# From the Boltzmann equation to Fourier's and Newton's laws: the first-order Chapman–Enskog equation

A gas with gradients of temperature and velocity is not in a local Maxwellian state. This guide finds the linear integral equation for the first correction, the form of its solution, and the heat flux and stress that follow. At each **Predict** line, stop and write down your answer before reading on.

## 1. Premises and conventions

1. The gas is dilute, has one species, and consists of structureless atoms of mass $m$. No external force acts.
2. Collisions are binary and elastic. The differential cross-section $\sigma$ depends on the relative speed $g$ and the scattering angle $\vartheta$.
3. The distribution $f(\mathbf r,\mathbf v,t)$ obeys the Boltzmann equation
$$\frac{\partial f}{\partial t}+\mathbf v\cdot\nabla f=J(f,f),\qquad J(f,f)=\iint (f'f_1'-ff_1)\,g\sigma\,d\Omega\,d^3v_1 .$$
A prime marks a velocity after the collision, and the index 1 marks the collision partner.
4. The fields vary slowly in space. A bookkeeping factor $\varepsilon$ accompanies each gradient and is set to 1 at the end. The distribution depends on $\mathbf r$ and $t$ through the fields $n,\mathbf u,T$ and their gradients.
5. The linearised collision operator defined below obeys the Fredholm alternative. Hard spheres meet this condition.

The fields are defined by the full distribution. With $\mathbf C=\mathbf v-\mathbf u$,
$$n=\int f\,d^3v,\qquad n\mathbf u=\int \mathbf v f\,d^3v,\qquad \tfrac32 nkT=\int \tfrac m2C^2f\,d^3v .$$

The scaled velocity is $\mathbf W=\mathbf C/c$ with $c=\sqrt{2kT/m}$. For tensors, $(\nabla\mathbf u)_{ij}=\partial_iu_j$ and $\mathsf a:\mathsf b=\sum_{ij}a_{ij}b_{ij}$. The unit tensor is $\mathsf I$.

## 2. Expand in the gradients

Write $f=F(1+\varepsilon\phi+\dots)$. The moments of the Boltzmann equation for number, momentum and energy have no collision term, so the time derivative of each of these densities equals minus the divergence of a flux. The three densities determine $n,\mathbf u,T$, so every term in the time derivatives of these fields contains a gradient. Time derivatives therefore begin at order $\varepsilon$.

At order zero, $J(F,F)=0$. By Boltzmann's H-theorem, $\ln F$ is then a sum of collision invariants, so $F$ is a Maxwellian. Give it the actual local fields:
$$F=n\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-W^2}.$$

This choice makes $F$ carry all of $n,\mathbf u,T$. The correction must then satisfy
$$\int F\phi\,d^3v=0,\qquad \int F\phi\,\mathbf C\,d^3v=0,\qquad \int F\phi\,C^2\,d^3v=0. \tag{1}$$

**Predict:** what does the collision term become at first order in $\phi$?

Energy and momentum conservation give $F'F_1'=FF_1$. The terms linear in $\phi$ are therefore
$$L\phi=\iint FF_1\,(\phi'+\phi_1'-\phi-\phi_1)\,g\sigma\,d\Omega\,d^3v_1 .$$
The first-order equation is
$$L\phi=F\,\mathcal D\ln F,\qquad \mathcal D=\frac{\partial}{\partial t}+\mathbf v\cdot\nabla, \tag{2}$$
where the time derivatives take their leading-order values.

## 3. A symmetry of the collision operator

Let $\Delta\psi=\psi'+\psi_1'-\psi-\psi_1$. Multiply $L\phi$ by a function $\psi(\mathbf v)$ and integrate. Two relabellings leave the integral unchanged:

- Exchanging the partners replaces $\psi$ by $\psi_1$.
- Exchanging the velocities before and after the collision replaces $\psi$ by $\psi'$ and reverses the sign of $\Delta\phi$. The measure $g\sigma\,d\Omega\,d^3v\,d^3v_1$ and the product $FF_1$ do not change.

Averaging the four equivalent forms gives
$$[\psi,\phi]\equiv-\int\psi\,L\phi\,d^3v=\frac14\iiint FF_1\,\Delta\psi\,\Delta\phi\,g\sigma\,d\Omega\,d^3v\,d^3v_1. \tag{3}$$

The bracket is symmetric, and $[\phi,\phi]\ge0$. It vanishes when $\Delta\phi=0$, that is, when $\phi$ is a combination of the collision invariants $1,\mathbf C,C^2$.

**Predict:** what does (3) demand of the right side of (2)?

If $\psi$ is an invariant, $\Delta\psi=0$ and the integral of $\psi L\phi$ is zero. Hence
$$\int\psi\,F\,\mathcal D\ln F\,d^3v=0\quad\text{for }\psi=1,\ \mathbf C,\ W^2-\tfrac32. \tag{4}$$
These five conditions fix the five unknown time derivatives.

## 4. Find the time derivatives

Split $\mathcal D=d/dt+\mathbf C\cdot\nabla$ with $d/dt=\partial/\partial t+\mathbf u\cdot\nabla$. Apart from a constant,
$$\ln F=\ln n-\tfrac32\ln T-\frac{m|\mathbf v-\mathbf u|^2}{2kT}.$$
The velocity $\mathbf v$ is held fixed in the differentiation, so a change of $\mathbf u$ contributes $+(m/kT)\,\mathbf C\cdot d\mathbf u$. This gives
$$\begin{aligned}\mathcal D\ln F={}&\frac{d\ln n}{dt}+\left(W^2-\tfrac32\right)\frac{d\ln T}{dt}+\frac{m}{kT}\mathbf C\cdot\frac{d\mathbf u}{dt}\\&+\mathbf C\cdot\nabla\ln n+\left(W^2-\tfrac32\right)\mathbf C\cdot\nabla\ln T+2\mathbf W\mathbf W:\nabla\mathbf u .\end{aligned}\tag{5}$$

Let $\langle X\rangle=n^{-1}\int XF\,d^3v$. The radial Gaussian integral gives
$$\langle W^{2p}\rangle=\frac{4}{\sqrt\pi}\int_0^\infty W^{2p+2}e^{-W^2}dW,\quad \langle W^2\rangle=\tfrac32,\quad\langle W^4\rangle=\tfrac{15}4,\quad\langle W^6\rangle=\tfrac72\langle W^4\rangle .$$
Isotropy gives $\langle h(W)W_iW_j\rangle=\frac13\delta_{ij}\langle hW^2\rangle$. Now take the conditions (4) in turn.

**Number, $\psi=1$.** Odd terms vanish, $\langle W^2-\frac32\rangle=0$ and $\langle\mathbf W\mathbf W\rangle=\frac12\mathsf I$. Thus
$$\frac{d\ln n}{dt}=-\nabla\cdot\mathbf u .$$

**Momentum, $\psi=\mathbf C$.** Here $\langle\mathbf C\mathbf C\rangle=(kT/m)\mathsf I$. Also $\langle(W^2-\frac32)\mathbf C\mathbf C\rangle=(kT/m)\mathsf I$, because $\frac13c^2(\frac{15}4-\frac94)=kT/m$. Thus
$$\frac{d\mathbf u}{dt}=-\frac{kT}{m}\left(\nabla\ln n+\nabla\ln T\right).$$

**Energy, $\psi=W^2-\frac32$.** The coefficient of $d\ln T/dt$ is $\frac{15}4-\frac94=\frac32$. The velocity-gradient term gives $2\cdot\frac13\cdot\frac32\,\nabla\cdot\mathbf u=\nabla\cdot\mathbf u$. Thus
$$\frac{d\ln T}{dt}=-\frac23\nabla\cdot\mathbf u .$$

These are the Euler equations.

## 5. The integral equation

**Predict:** after substitution in (5), which gradient disappears?

The density gradient does: $+\mathbf C\cdot\nabla\ln n$ from streaming meets $-\mathbf C\cdot\nabla\ln n$ from the acceleration. The acceleration also supplies $-\mathbf C\cdot\nabla\ln T$, which turns $\frac32$ into $\frac52$. The scalar terms add to
$$-\nabla\cdot\mathbf u-\tfrac23\left(W^2-\tfrac32\right)\nabla\cdot\mathbf u=-\tfrac23W^2\,\nabla\cdot\mathbf u .$$
With $\mathsf Q=\mathbf W\mathbf W-\frac13W^2\mathsf I$, equation (2) becomes

$$\boxed{L\phi=F\left[\left(W^2-\tfrac52\right)\mathbf C\cdot\nabla\ln T+2\,\mathsf Q:\nabla\mathbf u\right]}\tag{6}$$

Since $\mathsf Q$ is symmetric and traceless, $\mathsf Q:\nabla\mathbf u=\mathsf Q:\mathsf S$, where
$$\mathsf S=\tfrac12\left[\nabla\mathbf u+(\nabla\mathbf u)^{\mathsf T}\right]-\tfrac13(\nabla\cdot\mathbf u)\,\mathsf I .$$
A uniform expansion has $\mathsf S=0$ and drives no correction at this order.

## 6. The form of the solution

The source in (6) is orthogonal to every invariant by (4), so the Fredholm alternative guarantees a solution. Two solutions differ by a combination of invariants, and the conditions (1) remove that freedom. The solution is unique.

**Predict:** which vector can a solution depend on if its only available direction is $\mathbf C$?

The operator $L$ is linear, so $\phi$ is linear in $\nabla\ln T$ and $\mathsf S$. It also commutes with rotations of $\mathbf C$, because $F$ depends on $C$ and $\sigma$ on $g$ and $\vartheta$. The unique solution therefore rotates with its source.

- The coefficient of $\nabla\ln T$ is a vector unchanged by rotations about $\mathbf C$. It is parallel to $\mathbf C$.
- The coefficient of $\mathsf S$ is a symmetric traceless tensor unchanged by the same rotations. It is proportional to $\mathsf Q$.

Hence
$$\boxed{\phi=-A(W)\,\mathbf C\cdot\nabla\ln T-B(W)\,\mathsf Q:\nabla\mathbf u}\tag{7}$$
with
$$L(A\mathbf C)=-F\left(W^2-\tfrac52\right)\mathbf C,\qquad L(B\mathsf Q)=-2F\mathsf Q. \tag{8}$$
Both $A$ and $B$ have the dimension of time. Of the conditions (1), the scalar ones hold by angular integration, and the vector one requires $\int FAC^2d^3v=0$.

## 7. Heat flux and stress

**Fourier's law.** The heat flux is $\mathbf q=\int\frac m2C^2\mathbf C f\,d^3v$. The Maxwellian part is odd and vanishes. Use $\frac m2C^2=kTW^2$, and subtract $\frac52kT\int\mathbf CF\phi\,d^3v=0$:
$$\mathbf q=kT\int\left(W^2-\tfrac52\right)\mathbf C\,F\phi\,d^3v=-\lambda\nabla T,\qquad \lambda=\frac k3\int F\left(W^2-\tfrac52\right)AC^2\,d^3v .$$
The tensor part of $\phi$ is even in $\mathbf C$ and adds nothing. By (8), $\lambda=\frac k3[A\mathbf C,A\mathbf C]$, with vector components contracted.

**Newton's law.** The pressure tensor is $\mathsf P=\int m\mathbf C\mathbf Cf\,d^3v$. Its Maxwellian part is $nkT\,\mathsf I$. For the rest, the angular integral needed is
$$\int h(W)\,\mathbf W\mathbf W\,(\mathsf Q:\mathsf S)\,d^3v=\frac2{15}\,\mathsf S\int h(W)W^4\,d^3v .$$
With $m\mathbf C\mathbf C=2kT\,\mathbf W\mathbf W$ this gives
$$\mathsf P=nkT\,\mathsf I-2\eta\,\mathsf S,\qquad \eta=\frac{2kT}{15}\int FBW^4\,d^3v .$$
Since $\mathsf Q:\mathsf Q=\frac23W^4$, equation (8) gives $\eta=\frac{kT}{10}[B\mathsf Q,B\mathsf Q]$.

Both coefficients are positive. A zero bracket would make $A\mathbf C$ or $B\mathsf Q$ an invariant, and the nonzero sources in (8) exclude that.

**Predict:** what is the bulk viscosity $\zeta$, defined by an extra term $-\zeta(\nabla\cdot\mathbf u)\,\mathsf I$ in $\mathsf P$?

It is zero, because $\mathsf S$ is traceless. The definition of $T$ says the same thing: the trace of $\mathsf P$ is $\int mC^2f\,d^3v=3nkT$, so no viscous part of the trace remains.

## 8. A one-term solution for hard spheres

For spheres of diameter $d$, $\sigma=d^2/4$. Try $B=b$ and $A=a(W^2-\frac52)$ with constants $a,b$. The vector condition holds, since $\langle(W^2-\frac52)W^2\rangle=0$. Let $\mathbf V=(W^2-\frac52)\mathbf W$, and require (8) to hold after projection on $\mathsf Q$ and $\mathbf V$:
$$b\,[\mathsf Q,\mathsf Q]=2n\cdot\tfrac23\langle W^4\rangle=5n,\qquad a\,[\mathbf V,\mathbf V]=n\left\langle\left(W^2-\tfrac52\right)^2W^2\right\rangle=\tfrac{15}4n .$$

To find the brackets, put $\mathbf W=\boldsymbol\Gamma-\frac12\boldsymbol\gamma$ and $\mathbf W_1=\boldsymbol\Gamma+\frac12\boldsymbol\gamma$. A collision keeps $\boldsymbol\Gamma$ and $\gamma$ and turns $\boldsymbol\gamma$ through $\vartheta$. The pair sums are
$$\mathbf W\mathbf W+\mathbf W_1\mathbf W_1=2\boldsymbol\Gamma\boldsymbol\Gamma+\tfrac12\boldsymbol\gamma\boldsymbol\gamma,$$
$$W^2\mathbf W+W_1^2\mathbf W_1=2\left(\Gamma^2+\tfrac14\gamma^2\right)\boldsymbol\Gamma+(\boldsymbol\Gamma\cdot\boldsymbol\gamma)\boldsymbol\gamma .$$

Let $\mathsf M=\boldsymbol\gamma'\boldsymbol\gamma'-\boldsymbol\gamma\boldsymbol\gamma$, for which $\mathsf M:\mathsf M=2\gamma^4\sin^2\vartheta$. Energy and momentum conservation remove the remaining terms, so $\Delta\mathsf Q=\frac12\mathsf M$ and $\Delta\mathbf V=\mathsf M\cdot\boldsymbol\Gamma$.

**Predict:** which bracket is larger?

They are equal. First, $|\Delta\mathsf Q|^2=\frac12\gamma^4\sin^2\vartheta$. Each component of $\boldsymbol\Gamma$ has variance $\frac14$ and is independent of $\boldsymbol\gamma$, so the average of $|\Delta\mathbf V|^2$ over $\boldsymbol\Gamma$ is $\frac14\mathsf M:\mathsf M$, the same value.

Each component of $\boldsymbol\gamma$ has variance 1, and $g=c\gamma$. With $\int\sigma\sin^2\vartheta\,d\Omega=\frac23\pi d^2$, the common value is
$$K=\frac{\pi d^2n^2c}{12}\sqrt{\frac2\pi}\int_0^\infty\gamma^7e^{-\gamma^2/2}d\gamma=8n^2d^2\sqrt{\frac{\pi kT}{m}} ,$$
because the integral equals $2^3\cdot3!$. Therefore $b=5n/K$ and $a=\frac34\,b$. The flux formulas of Section 7 give
$$\eta_1=\tfrac12nkT\,b=\frac5{16d^2}\sqrt{\frac{mkT}\pi},\qquad \lambda_1=\frac52\,\frac{nk^2T}{m}\,a=\frac{15}{4}\,\frac{k}{m}\,\eta_1 .$$

These are lower bounds for the hard-sphere model. The Cauchy–Schwarz inequality gives $[B\mathsf Q,B\mathsf Q]\ge[\mathsf Q,B\mathsf Q]^2/K=(5n)^2/K$, and so $\eta\ge\eta_1$. The same step with $\mathbf V$ and $A\mathbf C$ gives $\lambda\ge\lambda_1$.

## 9. Illustration: atomic oxygen in a plasma process chamber

Consider a model of the neutral gas in an oxygen-plasma process chamber: oxygen atoms alone, of mass 15.999 amu, at 1000 K and 100 Pa. They are treated as hard spheres with an assumed diameter of 0.3 nm. The temperature rises along $x$ by 5000 K/m, and the flow has the shear $\partial_xu_y=$ 1000 s⁻¹. All other velocity gradients are zero.

| Quantity | Value in the model |
|---|---|
| Number density $n$ | 7.24 × 10²¹ m⁻³ |
| Thermal speed $c$ | 1020 m/s |
| Time $a$ | 5.63 × 10⁻⁷ s |
| Time $b$ | 7.50 × 10⁻⁷ s |
| Viscosity $\eta_1$ | 3.75 × 10⁻⁵ Pa s |
| Thermal conductivity $\lambda_1$ | 0.0731 W/(m K) |

**Predict:** what are the signs of $q_x$ and $P_{xy}$?

Both are negative. Heat flows towards lower temperature, with $q_x=-\lambda_1\,\partial_xT=$ −366 W/m². The off-diagonal pressure is $P_{xy}=-\eta_1\,\partial_xu_y=$ −0.0375 Pa.

Finally, evaluate the distribution itself for atoms with $\mathbf W=(2,1,0)$, so that $W^2=5$. Equation (7) with the one-term $A$ and $B$ reads
$$\phi=-a\cdot\tfrac52\cdot2c\,\frac{\partial_xT}{T}-2b\,\partial_xu_y .$$
Its value is −0.0158. At this velocity the gradients thus lower the model's distribution below the local Maxwellian by less than one twentieth.

The temperature-gradient part of $\phi$ changes sign at $W_x=0$ and again at $W_x=\pm$1.22, where $W^2=\frac52$, while the shear part is a straight line. The plot shows both parts and their sum from the one-term solution for $\mathbf W=(W_x,1,0)$, with the gas held at 1000 K and 100 Pa, the diameter at 0.3 nm, and the gradients at $\partial_xT=$ 5000 K/m and $\partial_xu_y=$ 1000 s⁻¹. At the marked velocity $W_x=2$, the case just evaluated, the temperature gradient supplies most of the correction.

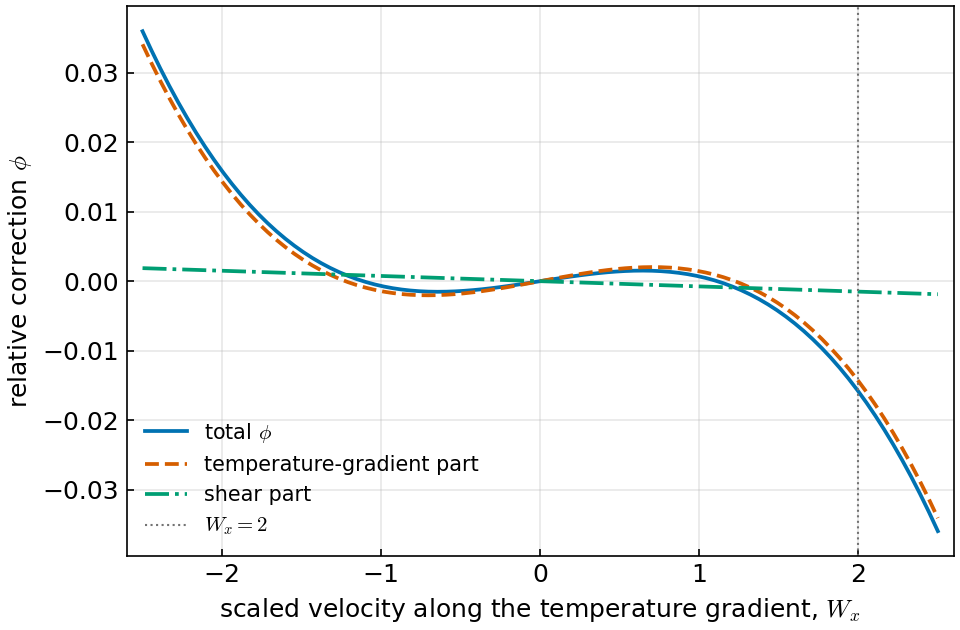

